An electron–hole pair with gap $\Delta$ contributes to the polarization at imaginary frequency $i\nu$ with a strength

$$R=\frac{4\Delta}{\Delta^2+\nu^2}=\frac{4}{\Delta+\nu^2/\Delta},$$

apart from its sign and its orbital couplings, which are held fixed here. The second form shows a symmetry: replacing $\Delta$ by $\nu^2/\Delta$ only swaps the two terms in the denominator.

To use it, set $\Delta=\nu e^{u}$. Then

$$R=\frac{2}{\nu\cosh u},\qquad \frac{\partial\ln R}{\partial\ln\Delta}=-\tanh u .$$

Since $\cosh u$ is even and grows with $|u|$, two different gaps respond equally only if $u_1=-u_2$. Hence

$$\nu_\times=\sqrt{\Delta_1\Delta_2},\qquad R_\times=\frac{4}{\Delta_1+\Delta_2}.$$

Since $\tanh u$ is odd, the two sensitivities at $\nu_\times$ are equal and opposite, with magnitude $|\Delta_2-\Delta_1|/(\Delta_1+\Delta_2)$. ∎

The four gaps in the test are HOMO–LUMO gaps of benzene, computed in a small basis with PBE-based hybrid functionals containing 0, 25, 50 and 100 % Fock exchange.

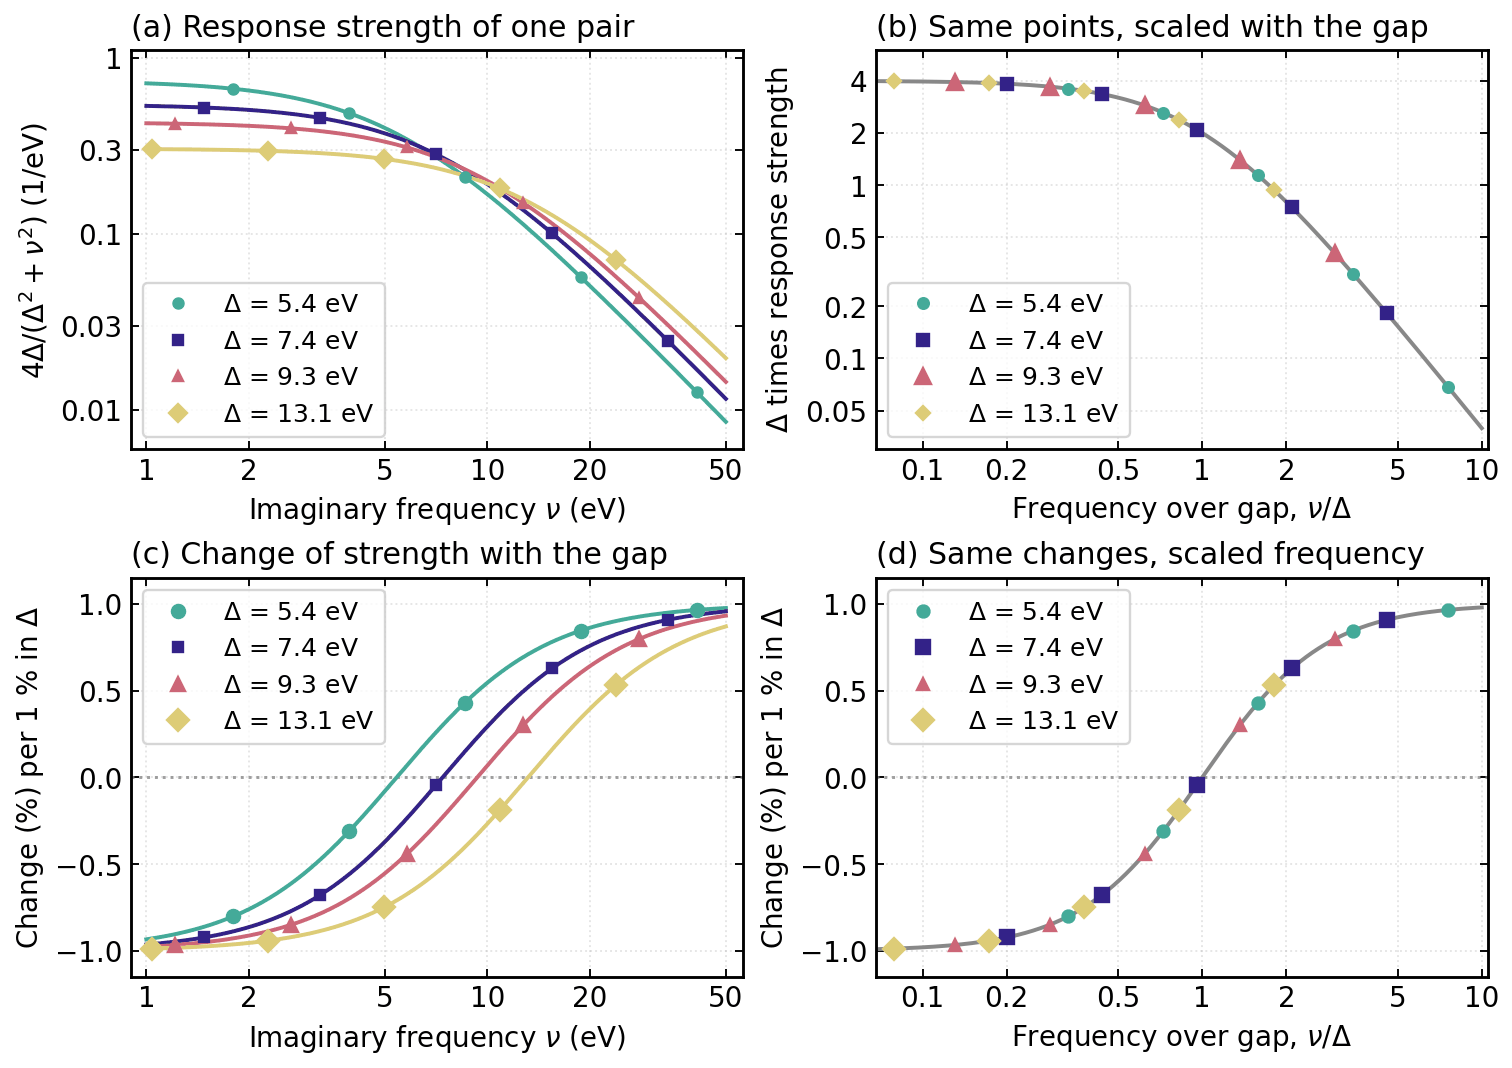

**Test.** For the smallest and largest gaps, the law predicts $\nu_\times=\sqrt{5.4\times13.1}\approx8.4$ eV and $R_\times=4/18.5\approx0.22$ eV⁻¹. In (a), the teal and yellow curves do cross there, just left of the third teal circle. Now go straight down to (c) at the same frequency and measure how far each of these two curves lies from the dotted line. The distances should match each other, and also the ratio $7.7/18.5$.

The opposite signs have a visible consequence. Starting from the teal gap, widening strengthens the response; on arriving at the yellow gap, it weakens it. In between there must be a maximum, at $\Delta=\nu$. This is why the dark blue and salmon curves pass *above* the teal–yellow crossing in (a). At this frequency, the end points alone would suggest that the gap does not matter.

**A new case.** Take a pair with $\Delta=20$ eV at $\nu=10$ eV. Its partner of equal strength has the gap $10^2/20=5$ eV, and both give $R=0.160$ eV⁻¹. Neither gap is drawn, but (d) covers both: read the grey curve at $\nu/\Delta=0.5$ for the first and at 2 for the second. Multiply each reading by 2 to predict the effect of widening each gap by 2 %. Direct evaluation gives $R=0.158$ eV⁻¹ for the wider gap of 20.4 eV and $0.162$ eV⁻¹ for that of 5.1 eV.

A molecule's full polarization sums over many pairs, so it need not have one common turning frequency. The sign of the change is the same for every pair only when $\nu$ lies below all the gaps or above them all.